# How much of the nuclear stopping rests on the screening length?

Dear colleague,

The two practical prefactors of universal nuclear stopping share one assumption: the screening length of an ion–atom pair is a prescribed function of the two atomic numbers. For 120 keV indium in silicon, replacing that function by Lindhard's changes the stopping cross section by −2.35 % to first order. Here is where the assumption enters and how the correction follows.

## Where the length enters

An ion (atomic number $Z_1$, mass $M_1$, laboratory energy $E$) meets a free target atom ($Z_2$, $M_2$) at rest. The collision is classical, elastic and non-relativistic. The potential is

$$V(r)=\frac{kZ_1Z_2}{r}\,\varphi\!\left(\frac{r}{a}\right),\qquad k=\frac{e^2}{4\pi\varepsilon_0},$$

with one screening function $\varphi$ for all pairs and a screening length $a$ for each pair. The energy of relative motion is $E_c=M_2E/(M_1+M_2)$. At impact parameter $p$ the centre-of-mass scattering angle is

$$\theta=\pi-2p\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{1-V(r)/E_c-p^2/r^2}},$$

where $r_0$ is the distance of closest approach. Measure lengths in units of $a$, with $x=r/a$ and $b=p/a$. Then $V/E_c=\varphi(x)/(\epsilon x)$, so $\theta$ depends on $b$ and on the reduced energy

$$\epsilon=\frac{aM_2E}{kZ_1Z_2(M_1+M_2)}.$$

The recoil receives $T=\gamma E\sin^2(\theta/2)$, with $\gamma=4M_1M_2/(M_1+M_2)^2$. Integrating $T$ over the area element $2\pi p\,dp$ gives the stopping cross section per target atom:

$$S_n=\pi a^2\gamma E\,\frac{s_n(\epsilon)}{\epsilon},\qquad s_n(\epsilon)=\epsilon\int_0^\infty\sin^2\!\frac{\theta}{2}\;2b\,db.$$

Inserting $\gamma$ and $\epsilon$ leaves a single explicit power of $a$:

$$S_n=4\pi a\,kZ_1Z_2\,\frac{M_1}{M_1+M_2}\,s_n(\epsilon).$$

Up to here $a$ is free. The assumption is now made:

$$a=\frac{\beta a_0}{X},\qquad X=Z_1^{\,q}+Z_2^{\,q},$$

with the Bohr radius $a_0$ and the assumed model parameters $\beta$ = 0.8854 and $q$ = 0.23. It produces the practical forms

$$S_n=C_S\,\frac{Z_1Z_2M_1}{(M_1+M_2)X}\,s_n(\epsilon),\qquad \epsilon=C_\epsilon\,\frac{M_2E}{Z_1Z_2(M_1+M_2)X}.$$

Their prefactors are

- $C_S=4\pi\beta a_0k$ = 8.48 × 10⁻¹⁵ eV cm²,
- $C_\epsilon=\beta a_0/k$ = 32.5 keV⁻¹.

The screening length therefore acts twice: once as a factor in $S_n$, and once inside $\epsilon$.

## The first correction

Drop the prescription for $a$ and keep $\varphi$, and hence the function $s_n$. Let the length be $a(1+\delta)$. At fixed $E$, both the factor in front of $s_n$ and the reduced energy are multiplied by $1+\delta$, so

$$\frac{S_n(\delta)}{S_n(0)}=(1+\delta)\,\frac{s_n(\epsilon+\epsilon\delta)}{s_n(\epsilon)}.$$

Expanding to first order gives

$$\boxed{\frac{\Delta S_n}{S_n}=(1+m)\,\delta,\qquad m=\frac{d\ln s_n}{d\ln\epsilon}}$$

The 1 comes from the factor in front, and $m$ comes from the shifted reduced energy.

A solvable case checks this. For $\varphi(x)=1/x$ the potential falls as $1/r^2$, and the angle integral gives $\theta=\pi-\pi b/\sqrt{b^2+1/\epsilon}$. Substituting $b=w/\sqrt\epsilon$ removes $\epsilon$ from the integral for $s_n$, which becomes the constant 0.795. Hence $m=0$, and $S_n$ is proportional to $a$, as the formula requires.

For the universal potential I take the fitted form

$$s_n(\epsilon)=\frac{\ln(1+A\epsilon)}{2\left(\epsilon+B\epsilon^{C}+D\epsilon^{1/2}\right)},$$

with assumed coefficients $A$ = 1.1383, $B$ = 0.01321, $C$ = 0.21226 and $D$ = 0.19593. Logarithmic differentiation gives

$$m=\frac{A\epsilon}{(1+A\epsilon)\ln(1+A\epsilon)}-\frac{\epsilon+CB\epsilon^{C}+\tfrac12D\epsilon^{1/2}}{\epsilon+B\epsilon^{C}+D\epsilon^{1/2}}.$$

When $\epsilon$ grows without bound in this form, the first term tends to $1/\ln(A\epsilon)$ and the second fraction to 1. The response $1+m$ then falls as $1/\ln(A\epsilon)$: the two roles of the screening length nearly cancel.

## Indium in silicon

Take $Z_1$ = 49, $Z_2$ = 14, $M_1$ = 114.8 amu and $M_2$ = 28.09 amu. The prescription gives $a$ = 0.109 Å. At 120 keV this means $\epsilon$ = 0.261, $s_n$ = 0.351 and $S_n$ = 3.83 × 10⁻¹³ eV cm² per silicon atom.

A size for $\delta$ needs a second prescription. I use Lindhard's, in which the inverse squares of the two Thomas–Fermi lengths $\beta a_0Z_i^{-1/3}$ add:

$$a'=\frac{\beta a_0}{X'},\qquad X'=\sqrt{Z_1^{2/3}+Z_2^{2/3}}.$$

With the same $\beta$, the numbers $C_S$ and $C_\epsilon$ stay as they are, and $X'$ replaces $X$. The new length is $a'$ = 0.107 Å, so

$$\delta=\frac{X}{X'}-1,$$

which is −2.26 %. The slope at this energy is $m$ = 0.0363, and the first correction is

$$\frac{\Delta S_n}{S_n}=(1+m)\,\delta,$$

or −2.346 %. Recomputing $S_n$ in full with $X'$ gives −2.349 %, which confirms the linear term.

The correction is close to $\delta$ itself because the implant energy lies near the maximum of $s_n$, where $m=0$. In this model the maximum sits at $\epsilon$ = 0.327, which for this pair is 150 keV. The same change of length has a different effect at other energies:

| $E$ (keV) | $\epsilon$ | $1+m$ | $\Delta S_n/S_n$ (%) |
|---:|---:|---:|---:|
| 12 | 0.0261 | 1.31 | −2.96 |
| 120 | 0.261 | 1.04 | −2.35 |
| 1200 | 2.61 | 0.600 | −1.36 |

Below the maximum $m$ is positive, and the two effects of a shorter length reinforce each other. Above it $m$ is negative, and they oppose each other.

At which energies do the two effects add, and where do they partly cancel? The plot shows the first-order correction for indium in silicon against the ion energy, with $\delta$ fixed at −2.26 %, together with its two parts: $\delta$ from the factor in front and $m\delta$ from the shifted reduced energy. The second part changes sign at 150 keV, so the total exceeds $\delta$ in magnitude below this energy and falls short of it above.

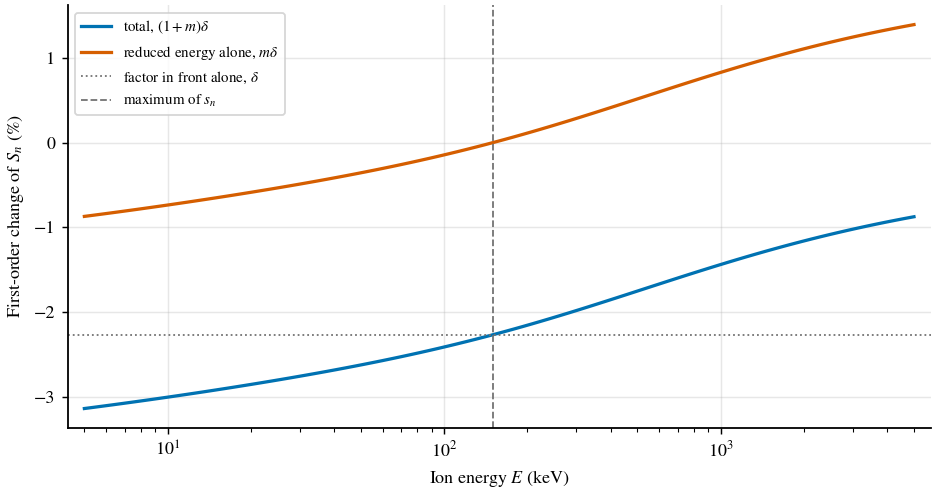

For your spreadsheet, this means that $X$ must be changed in both formulas. Changing it in the factor in front alone gives $\delta$, and changing it in $\epsilon$ alone gives $m\delta$ to first order. At 1200 keV the first shortcut would overstate the magnitude of the correction by a factor of 1.67.

These percentages measure the difference between two screening prescriptions with $\varphi$ held fixed. If you have another length for this pair, insert its own $\delta$; at 120 keV each percent of change in $a$ moves $S_n$ by 1.04 % to first order.